Dear colleague,

For a disc probe of radius $a$ on a germanium layer of thickness $t$ with a metallic back contact, the resistance from probe to back contact is
\begin{equation}
R=\frac{\rho}{4a}-\frac{\rho\ln 2}{2\pi t}+\Delta,\qquad 0\le\Delta\le\frac{\rho a^{2}}{4\pi t^{3}} .
\label{result}
\end{equation}
Relative to $\rho/(4a)$, the second term is of first order in $a/t$, and $\Delta$ is at most $(a/t)^3/\pi$. For $t\gg a$ the first two terms are therefore the resistance to first order in $a/t$. The derivation follows.

\paragraph{Premises.} The layer fills $0<z<t$, extends without limit sideways, and has a uniform, isotropic resistivity $\rho$. The current is steady and obeys Ohm's law, $\mathbf J=-\nabla\phi/\rho$, so that $\nabla\cdot\mathbf J=0$ gives $\nabla^2\phi=0$ inside the layer. With $\mathbf s$ the position in the surface plane and $s=|\mathbf s|$, the boundary conditions are
\begin{align}
\phi&=V>0 && (z=0,\ s<a),\nonumber\\
\partial\phi/\partial z&=0 && (z=0,\ s>a),\label{bc}\\
\phi&=0 && (z=t).\nonumber
\end{align}
They describe a probe that is an equipotential, an insulating free surface, and a perfectly conducting back contact. Both contacts are ohmic and have no interface resistance. The potential is continuous, tends to zero as $s\to\infty$, and dissipates finite power. I write $j(\mathbf s)$ for the current density entering the layer through the disc, $I$ for its integral over the disc, and $R=V/I$.

\paragraph{The entering current has one sign.} Extend $\phi$ to negative $z$ by $\phi(\mathbf s,-z)=\phi(\mathbf s,z)$. Because the normal derivative vanishes on the free surface, the extended function is harmonic in $|z|<t$ away from the disc. Its boundary values are $V$ on the disc and zero on $z=\pm t$, and it vanishes at large $s$. The maximum principle gives $0\le\phi\le V$. The potential just below the disc thus does not exceed the potential on it, and
\begin{equation}
j=-\frac1\rho\left.\frac{\partial\phi}{\partial z}\right|_{z=0^+}\ge 0 .
\label{positive}
\end{equation}
This sign will turn an average over the disc into a bound.

\paragraph{A point source on the layer.} Let unit current enter at the origin of the surface. I claim that the potential per unit current is
\begin{equation}
G(s,z)=\frac{\rho}{2\pi}\lim_{N\to\infty}\sum_{n=-N}^{N}
\frac{(-1)^n}{\sqrt{s^2+(z-2nt)^2}} .
\label{green}
\end{equation}
For $|z|\le t$, the terms with $n\ge1$ form an alternating series whose magnitudes decrease to zero, and so do those with $n\le-1$. The remainder of each series is at most its first omitted term, which is at most $1/[(2N+1)t]$ in magnitude. Convergence is therefore uniform. Every source with $n\ne0$ lies outside $|z|<t$, so the sum of these terms is harmonic there.

The required conditions can now be checked one by one.
\begin{itemize}
\item Replacing $z$ by $-z$ exchanges the terms $n$ and $-n$. Hence $G$ is even in $z$, and $\partial G/\partial z=0$ on the surface away from the source.
\item At $z=t$ the terms $n$ and $1-n$ have equal distances and opposite signs. The one unpaired term, $n=-N$, tends to zero, so $G(s,t)=0$.
\item The term $n=0$ and the two alternating series are each at most $1/s$ in magnitude, so $G\to0$ as $s\to\infty$.
\item Through a small hemisphere of radius $r$ around the source, the term $n=0$ carries the current $2\pi r^2\cdot(1/\rho)\cdot\rho/(2\pi r^2)=1$. The other terms have finite gradients there, and their current vanishes as $r\to0$.
\end{itemize}

By linearity, the density $j$ produces the potential
\begin{equation}
\phi(\mathbf s,z)=\int_{s'<a}j(\mathbf s')\,G(|\mathbf s-\mathbf s'|,z)\,d^2s' .
\label{superposition}
\end{equation}
This is the potential of the problem. Any difference $D$ between the two would have zero normal derivative on $z=0$ and zero value on $z=t$. Green's identity, for potentials of finite dissipated power that vanish at large $s$, then gives $\int|\nabla D|^2\,dV=0$. So $D$ is constant, and its value on the back contact makes it zero.

\paragraph{Separating the half-space part.} On the surface, at distance $d$ from the source, the term $n=0$ is the half-space potential. The terms $\pm n$ are equal, so that
\begin{equation}
G(d,0)=\frac{\rho}{2\pi d}+K(d),\qquad
K(d)=\frac{\rho}{\pi}\sum_{n=1}^{\infty}\frac{(-1)^n}{\sqrt{d^2+4n^2t^2}} .
\label{split}
\end{equation}
The condition that the disc is at potential $V$ becomes, for $s<a$,
\begin{equation}
V=\int_{s'<a}j(\mathbf s')\left[\frac{\rho}{2\pi|\mathbf s-\mathbf s'|}
+K(|\mathbf s-\mathbf s'|)\right]d^2s' .
\label{disc}
\end{equation}

\paragraph{The half-space density.} Consider the auxiliary density
\begin{equation}
j_0(s)=\frac{I}{2\pi a\sqrt{a^2-s^2}} .
\label{j0}
\end{equation}
Its total current is
\begin{equation}
\int_0^a j_0(s)\,2\pi s\,ds=\frac Ia\int_0^a\frac{s\,ds}{\sqrt{a^2-s^2}}=I .
\end{equation}
To find its half-space potential at a point $P$ inside the disc, use polar coordinates centred on $P$. The area element $r\,dr\,d\theta$ cancels the factor $1/r$ of the potential. Opposite directions combine into complete chords through $P$, whose directions cover an angle $\pi$.

Take a chord at distance $p$ from the disc centre, and let $l$ be the position along it measured from its midpoint. Then $s'^2=p^2+l^2$. With half-length $b=\sqrt{a^2-p^2}$, each chord contributes
\begin{equation}
\int_{-b}^{b}\frac{dl}{\sqrt{b^2-l^2}}=\pi ,
\end{equation}
whatever its direction. Integration over directions gives $\pi^2$, and therefore
\begin{equation}
\int_{s'<a}\frac{\rho\,j_0(s')}{2\pi|\mathbf s-\mathbf s'|}\,d^2s'
=\frac{\rho}{2\pi}\,\frac{I}{2\pi a}\,\pi^2=\frac{\rho I}{4a}
\qquad(s<a).
\label{halfspace}
\end{equation}
The potential is the same at every point of the disc. This is the half-space resistance $\rho/(4a)$.

\paragraph{Reciprocity.} Multiply \eqref{disc} by $j_0(s)$ and integrate over the disc. The left side becomes $VI$. In the half-space part on the right, the kernel is symmetric in $\mathbf s$ and $\mathbf s'$ and the integrand is nonnegative, so the order of integration may be exchanged. Equation \eqref{halfspace} then gives $\rho I/(4a)$ for the inner integral, and the remaining integral of $j$ gives another factor $I$. Division by $I^2$ yields
\begin{equation}
R=\frac{\rho}{4a}+\frac1{I^2}\iint j_0(s)\,j(\mathbf s')\,
K(|\mathbf s-\mathbf s'|)\,d^2s\,d^2s' .
\label{identity}
\end{equation}
The unknown density $j$ now enters through a weighted average of $K$. Its weight $j_0j/I^2$ is nonnegative by \eqref{positive} and integrates to one.

\paragraph{The substrate term and its error.} At zero distance, the series $\sum_{n\ge1}(-1)^{n-1}/n=\ln2$ gives
\begin{equation}
K(0)=\frac{\rho}{2\pi t}\sum_{n=1}^{\infty}\frac{(-1)^n}{n}
=-\frac{\rho\ln2}{2\pi t} .
\label{k0}
\end{equation}
For the variation of $K$ across the disc, define
\begin{equation}
h(x)=\frac1x-\frac1{\sqrt{x^2+d^2}}
=\int_0^d\frac{u\,du}{(x^2+u^2)^{3/2}},\qquad x>0 .
\label{h}
\end{equation}
The integral shows that $h$ is nonnegative, does not increase with $x$, and satisfies $h(x)\le d^2/(2x^3)$. Subtracting \eqref{k0} from \eqref{split} gives
\begin{equation}
K(d)-K(0)=\frac{\rho}{\pi}\sum_{n=1}^{\infty}(-1)^{n-1}h(2nt) .
\end{equation}
This alternating sum lies between zero and its first term. Two points of the disc are at most $2a$ apart, so that
\begin{equation}
0\le K(d)-K(0)\le\frac{\rho}{\pi}\,\frac{d^2}{16t^3}
\le\frac{\rho a^2}{4\pi t^3} .
\label{bound}
\end{equation}
The average in \eqref{identity} obeys the same bounds. Writing it as $K(0)+\Delta$ gives \eqref{result}.

\paragraph{Your germanium layer.} Take a model germanium layer with an assumed resistivity of 1 $\Omega\,\mathrm{cm}$, a thickness of 1000 nm and a probe radius of 50 nm. The half-space term is 50000 $\Omega$, and the metallic back contact lowers it by 1100 $\Omega$. The first-order resistance is
\begin{equation}
R_1=\frac{\rho}{4a}-\frac{\rho\ln2}{2\pi t},
\end{equation}
which equals 48897 $\Omega$. By \eqref{bound}, the resistance of this model exceeds $R_1$ by at most 1.99 $\Omega$.

The layer thickness $t$ is varied in the figure, while the resistivity is held at 1 $\Omega\,\mathrm{cm}$ and the probe radius at 50 nm. The resistance $R$ lies between $R_1$ and the upper bound $R_1+\rho a^2/(4\pi t^3)$. These two curves merge as the layer thickens, well before they reach the half-space value.

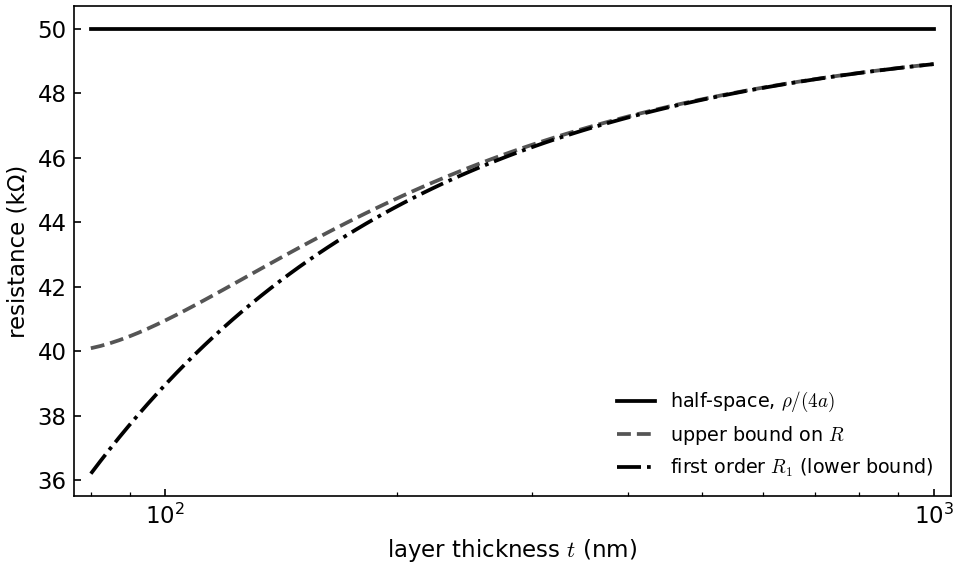

If you converted $R_1$ to a resistivity with the half-space formula, you would obtain $4aR_1$, or 0.978 $\Omega\,\mathrm{cm}$. That is below the assumed resistivity by the fraction $2a\ln2/(\pi t)$, here 2.21 \%. The conversion that includes the back contact to first order is
\begin{equation}
\rho=R_1\left(\frac1{4a}-\frac{\ln2}{2\pi t}\right)^{-1} .
\end{equation}